Reflection and transmission at a finite potential step

1. The problem and the result

A nonrelativistic particle of mass m moves along x under the Hamiltonian

H = −(ħ²/2m) d²/dx² + V₀θ(x),   (1)

where θ(x) is 0 for x < 0 and 1 for x > 0. The height V₀ is real, finite and nonzero, and may have either sign. The mass is the same on both sides. Since the potential is real and bounded, H is self-adjoint on the domain of the free Hamiltonian. Time is written τ, and a stationary state of energy E has the time factor exp(−iEτ/ħ). In three dimensions a plane wave in y and z factors out, and E then means the total energy less the kinetic energy of the motion parallel to the step.

The stationary Schrödinger equation is

ψ″ + k₁²ψ = Uθ(x)ψ,   U = 2mV₀/ħ²,   (2)

and the wave numbers on the left and on the right are

k₁ = √(2mE)/ħ,   k₂ = √(2m(E − V₀))/ħ,   k₁² − k₂² = U.   (3)

For E > max(0, V₀) both are taken positive, and the corresponding speeds are v₁ = ħk₁/m and v₂ = ħk₂/m. We shall show that the probabilities of reflection and transmission are then

R = ((k₁ − k₂)/(k₁ + k₂))²,   T = 4k₁k₂/(k₁ + k₂)²,   R + T = 1,   (4)

and that at a given E they are the same for incidence from either side. For 0 < E < V₀ we put κ = √(2m(V₀ − E))/ħ. In that range the probability current j vanishes, and

R = 1,   |ψ(x)|² = |ψ(0)|² exp(−x/ℓ) for x > 0,   ℓ = 1/(2κ) = ħ/(2√(2m(V₀ − E))).   (5)

The first derivation joins local solutions at x = 0 and compares currents. The second solves an integral equation and finds the probabilities from the norms of wave packets.

2. First derivation: matching and the probability current

For a real potential the time-dependent Schrödinger equation and its complex conjugate give the continuity equation

∂|Ψ|²/∂τ + ∂j/∂x = 0,   j = (ħ/m) Im(Ψ* ∂Ψ/∂x).   (6)

In a stationary state the density does not change, so j is independent of x.

We look for bounded solutions of (2). For such a solution ψ″ = (Uθ − k₁²)ψ is bounded too. A jump in ψ would put the derivative of a delta function into ψ″, and a jump in ψ′ would put a delta function there. Neither is bounded, so ψ and ψ′ are continuous at x = 0.

Energies above the step

For E > max(0, V₀) the general solution on the two half-lines is

ψ = A exp(ik₁x) + B exp(−ik₁x) for x < 0,
ψ = C exp(ik₂x) + D exp(−ik₂x) for x > 0.   (7)

Continuity of ψ and ψ′ requires

A + B = C + D,   k₁(A − B) = k₂(C − D).   (8)

Inserting C = A + B − D into the second condition gives B, and the first then gives C:

B = [(k₁ − k₂)A + 2k₂D]/(k₁ + k₂),
C = [2k₁A + (k₂ − k₁)D]/(k₁ + k₂).   (9)

When (7) is inserted into (6), the cross terms between the two waves on one side add up to a real contribution to ψ*ψ′ and drop out of the current. Hence

j = v₁(|A|² − |B|²) for x < 0,   j = v₂(|C|² − |D|²) for x > 0.   (10)

Each wave thus carries a current of its own. The waves with amplitudes A and D run toward the step, and those with B and C run away from it. We define R and T as the magnitudes of the reflected and transmitted currents divided by that of the incident current.

Incidence from the left means that nothing arrives from the right, D = 0. The amplitudes r = B/A and t = C/A are then

r = (k₁ − k₂)/(k₁ + k₂),   t = 2k₁/(k₁ + k₂),   (11)

and (10) gives

R = |r|² = ((k₁ − k₂)/(k₁ + k₂))²,   T = (v₂/v₁)|t|² = 4k₁k₂/(k₁ + k₂)².

Equality of the two currents in (10) reads v₁(1 − R) = v₁T, so R + T = 1. The same follows from the identity (k₁ − k₂)² + 4k₁k₂ = (k₁ + k₂)².

Incidence from the right means A = 0. The amplitudes r′ = C/D and t′ = B/D, where the prime labels the side of incidence, are

r′ = −r,   t′ = 2k₂/(k₁ + k₂).   (12)

The reflection probability |r′|² equals R, and the transmission probability (v₁/v₂)|t′|² equals 4k₁k₂/(k₁ + k₂)² = T. This establishes (4) for both directions.

Energies below the step

For 0 < E < V₀ the solutions on the right are exp(−κx) and exp(κx), and boundedness excludes the second. With A = 1 the matching conditions become 1 + r = t and ik₁(1 − r) = −κt, whence

r = (k₁ − iκ)/(k₁ + iκ) = exp(−2iδ),   t = 2k₁/(k₁ + iκ) = 2 cos δ exp(−iδ),   (13)

with tan δ = κ/k₁ and 0 < δ < π/2. The wave function is

ψ = 2 exp(−iδ) cos(k₁x + δ) for x < 0,
ψ = 2 exp(−iδ) cos δ exp(−κx) for x > 0.   (14)

This is a real function multiplied by a constant phase, so j = 0 everywhere, and |r| = 1 gives R = 1. Since cos²δ = k₁²/(k₁² + κ²) = E/V₀, the density on the right, in units of the incident density, is

|ψ|² = (4E/V₀) exp(−2κx).   (15)

The amplitude decays over 1/κ and the density over half that length, which proves (5). At the threshold E = V₀ > 0 the bounded solution on the right is a constant, and matching gives r = 1, t = 2 and j = 0.

3. Second derivation: an integral equation and wave packets

The integral equation

We now regard the whole half-line x > 0 as a scatterer placed in the path of a free wave. Replace E by z = E + iη with η > 0, and define k₁ and k₂ by (3) as the roots with positive imaginary part. Write ψ = exp(ik₁x) + χ and require the scattered wave χ to be square-integrable. Equation (2) becomes χ″ + k₁²χ = Uθψ, and its right side is square-integrable because exp(ik₁x) decays for x > 0.

Fourier transformation inverts the operator on the left. Its Green function is

G(x) = (1/2π) ∫ exp(ipx) dp/(k₁² − p²) = exp(ik₁|x|)/(2ik₁),   (16)

where p runs over the real line. The contour is closed around the pole p = k₁ for x > 0 and around p = −k₁ for x < 0. Therefore

ψ(x) = exp(ik₁x) + (U/(2ik₁)) ∫₀^∞ exp(ik₁|x − y|) ψ(y) dy.   (17)

This equation has at most one solution with square-integrable χ. The difference of two would be a square-integrable eigenfunction of H with the nonreal eigenvalue z, which a self-adjoint operator does not have. It is therefore enough to exhibit one solution.

For x > 0, equation (17) is a closed equation for ψ on that half-line. Try ψ(y) = t exp(iqy), with t and q unknown, Im q > 0 and q ≠ k₁. Splitting the integral at y = x gives

∫₀^x exp(ik₁(x − y) + iqy) dy = i[exp(iqx) − exp(ik₁x)]/(k₁ − q),
∫ₓ^∞ exp(ik₁(y − x) + iqy) dy = i exp(iqx)/(k₁ + q).

Their sum is 2ik₁ exp(iqx)/(k₁² − q²) − i exp(ik₁x)/(k₁ − q), and (17) becomes

t exp(iqx) = [Ut/(k₁² − q²)] exp(iqx) + [1 − Ut/(2k₁(k₁ − q))] exp(ik₁x).   (18)

The two exponentials are linearly independent. The last bracket must vanish, so t ≠ 0: the scattered wave cancels the incident one throughout x > 0. The coefficients of exp(iqx) then require q² = k₁² − U, and with Im q > 0 this means q = k₂. Using U = (k₁ − k₂)(k₁ + k₂) in the vanishing bracket, we find

t = 2k₁(k₁ − k₂)/U = 2k₁/(k₁ + k₂).   (19)

For x < 0 we have |x − y| = y − x over the whole range of integration. Equation (17) then gives ψ = exp(ik₁x) + r exp(−ik₁x), with

r = (Ut/(2ik₁)) ∫₀^∞ exp(i(k₁ + k₂)y) dy = U/(k₁ + k₂)² = (k₁ − k₂)/(k₁ + k₂).   (20)

The reflected amplitude is thus the sum of contributions from all depths y.

Now let η → 0 at fixed E > 0. Then k₁ tends to its positive value, while k₂ tends to its positive value for E > V₀ and to iκ for E < V₀. The functions ψ converge uniformly on bounded intervals, so their limit solves (2), in the sense of distributions, at the real energy E.

From amplitudes to probabilities

To apply Born's rule we build a normalizable state. Let a(k₁) be a smooth function with ∫|a|² dk₁ = 1 that vanishes outside a closed, bounded interval on which E > max(0, V₀). Superposing the solutions just found, with weight a/√(2π) and their time factors, gives a solution of the time-dependent equation,

Ψ = θ(−x)(Ψ₀ + Ψᵣ) + θ(x)Ψₜ,   (21)

whose three parts are defined on the whole line by

Ψ₀ = (1/√(2π)) ∫ a exp(ik₁x − iEτ/ħ) dk₁,
Ψᵣ = (1/√(2π)) ∫ a r exp(−ik₁x − iEτ/ħ) dk₁,
Ψₜ = (1/√(2π)) ∫ a t (k₂/k₁) exp(ik₂x − iEτ/ħ) dk₂.   (22)

In the last line the variable was changed with dk₁/dk₂ = k₂/k₁, which follows from (3).

Each part has the form ∫ f exp(iφ) dk with smooth f, where k is its own variable of integration. The derivative φ′ = dφ/dk equals x − v₁τ for Ψ₀, −(x + v₁τ) for Ψᵣ, and x − v₂τ for Ψₜ. Let v be the smallest of the speeds v₁ and v₂ on the interval. Then |φ′| ≥ |x| + v|τ| holds for Ψ₀ and Ψₜ where x and τ have opposite signs, and for Ψᵣ where they have the same sign. On these half-lines an integration by parts gives

∫ f exp(iφ) dk = i ∫ (f′/φ′ − fφ″/φ′²) exp(iφ) dk.

Since |φ″| = ħ|τ|/m, the modulus is at most K/(|x| + v|τ|), with a constant K. The squared norm on the half-line is then at most K²/(v|τ|), which tends to zero as |τ| → ∞.

As τ → −∞, therefore, the terms with Ψᵣ and Ψₜ vanish in norm from (21), and Ψ₀ lies wholly on the left. The state is a free packet approaching the step, with unit norm and with the distribution |a|² of wave numbers. As τ → +∞ the term with Ψ₀ vanishes from (21), while Ψᵣ lies wholly on the left and Ψₜ wholly on the right.

The final probabilities P₋ and P₊ of finding the particle on the left and on the right are thus the squared norms of Ψᵣ and Ψₜ over the whole line. By Plancherel's theorem,

P₋ = ∫ |a|² |r|² dk₁,
P₊ = ∫ |a|² |t|² (k₂/k₁)² dk₂ = ∫ |a|² (k₂/k₁)|t|² dk₁.   (23)

These relations hold for every admissible a. The probabilities at a given energy are the factors that multiply |a|², namely R = |r|² and T = (k₂/k₁)|t|². With (19) and (20) they are the expressions (4). Time evolution under a self-adjoint H conserves the norm, so P₋ + P₊ = 1 for every a, and hence R + T = 1.

For incidence from the right, replace x by −x and subtract V₀ from all energies. The Hamiltonian becomes (1) with the height −V₀, and k₁ and k₂ change places. Both expressions in (4) are symmetric under this exchange, so R and T are unchanged.

Packets below the step

Let a now be confined to a closed interval on which 0 < E < V₀. Equations (19) and (20) hold with k₂ = iκ, so |r| = 1. The argument for Ψ₀ and Ψᵣ is unchanged, with v the smallest value of v₁. The part on the right is

Ψₜ = (1/√(2π)) ∫ a t exp(−κx) exp(−iEτ/ħ) dk₁,   x > 0.

One integration by parts with respect to E bounds its modulus by a constant times (1 + κ₀x) exp(−κ₀x)/|τ|, where κ₀ > 0 is the smallest κ on the interval. The probability on the right therefore tends to zero, while P₋ = ∫|a|² dk₁ = 1. The particle is reflected with certainty.

Each stationary component has the density |t|² exp(−2κx) on the right, with the decay length ℓ = 1/(2κ). Moreover r*r = 1 and r*t = t*, so ψ* = r*ψ on both half-lines. The component is real up to a constant phase and carries no current. This proves (5) again.

4. Slow electrons entering a model metal

Take a model of a contact metal such as tungsten, with vacuum at x < 0 and a constant potential energy V₀ = −Vᵢ at x > 0. We assume an inner potential Vᵢ = 10 eV and the free-electron mass on both sides. The numbers that follow belong to this model and are not properties of tungsten.

An electron at normal incidence with kinetic energy E in the vacuum has kinetic energy E + Vᵢ inside. Equation (4) becomes

R = Vᵢ²/(√E + √(E + Vᵢ))⁴,   (24)

which contains neither ħ nor m and decreases monotonically with E. For E/Vᵢ → 0 the transmission vanishes as T ≈ 4√(E/Vᵢ), and for E/Vᵢ → ∞ the reflection vanishes as R ≈ (Vᵢ/(4E))². Equations (3) and (4) give these values:

E (eV) | k₁ (nm⁻¹) | k₂ (nm⁻¹) | R | T
0.1 | 1.62 | 16.3 | 0.671 | 0.329
1 | 5.12 | 17.0 | 0.288 | 0.712
5 | 11.5 | 19.8 | 0.072 | 0.928
20 | 22.9 | 28.1 | 0.010 | 0.990

Solving (24) for the energy gives E = Vᵢ(1 − √R)²/(4√R). Half of the electrons are reflected at E = 0.303 eV, although the step is downward.

The plot below shows R from (24) and T = 1 − R against E on a logarithmic energy axis, for Vᵢ = 10 eV. The curves cross far below Vᵢ, and to the left of the crossing R rises toward 1 as the electron becomes slower. To the right transmission dominates, and at E = Vᵢ the reflection probability has already fallen to 0.029.

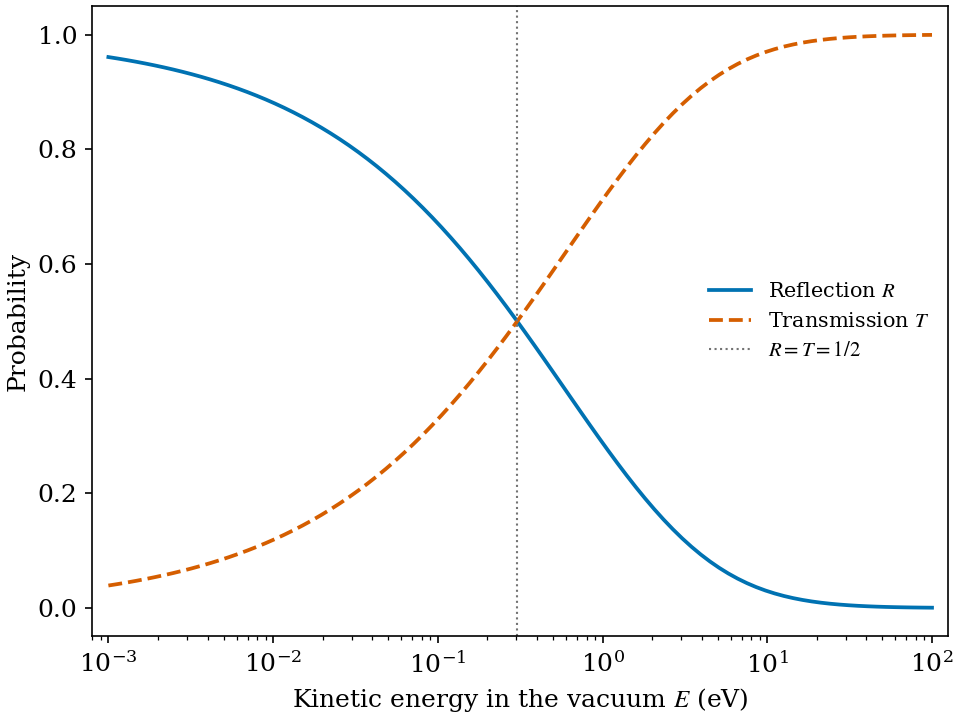

At E = 1 eV an entering electron has |t|² = 0.215. An electron leaving the metal at the same total energy, with kinetic energy 11 eV inside, has |t′|² = 2.36, which exceeds 1. These are ratios of densities. Multiplied by v₂/v₁ and v₁/v₂ respectively, both give T = 0.712.

For an electron of the model metal that moves along the normal with an energy 4 eV below the vacuum level, place the metal on the left and measure energies from its interior. Then V₀ = Vᵢ and E = 6 eV. The electron is totally reflected, with δ = 0.685 rad in (13). By (15) the density at the surface is 2.40 times the incident density, and it decays into the vacuum over ℓ = 0.0488 nm.

5. What each route assumes

Both routes assume the Hamiltonian (1): a single nonrelativistic particle, one mass, and a real, static potential that is constant on each half-line and changes abruptly by a finite amount. Both take |Ψ|² as the probability density. The equality of the two directions refers to the same total energy, with propagating waves on both sides.

The first route assumes that a bounded stationary solution, which cannot be normalized, represents a steady beam. It specifies the experiment by setting one incoming amplitude to zero, or, below the step, by discarding the growing exponential. It defines R and T as ratios of currents. The matching conditions (8) follow from the finite height of the step and the constant mass, and the constancy of j follows from the reality of the potential. This route covers the threshold E = V₀ > 0 as well.

The second route assumes a square-integrable scattered wave at complex energy, and it uses the self-adjointness of H for uniqueness and for conservation of the norm. It defines R and T by Born's rule applied to a normalized state long after the collision. Its estimates require a smooth a(k₁), confined to an interval that excludes E = 0 and E = V₀, so that v, and κ₀ below the step, are positive. It imposes no condition at x = 0 and uses no current to define a probability.

The working rules of the first route are consequences of the second. The amplitudes (19) and (20) satisfy 1 + r = t and k₁(1 − r) = k₂t, which are the matching conditions for incidence from the left. The limit τ → −∞ shows that the solution with D = 0 describes a particle prepared on the left. Finally, the factor v₂/v₁ in the ratio of currents appears in (23) as the Jacobian dk₁/dk₂ = k₂/k₁. The ratios of stationary currents, averaged over |a|², are therefore the probabilities of finding the particle on the two sides after the collision.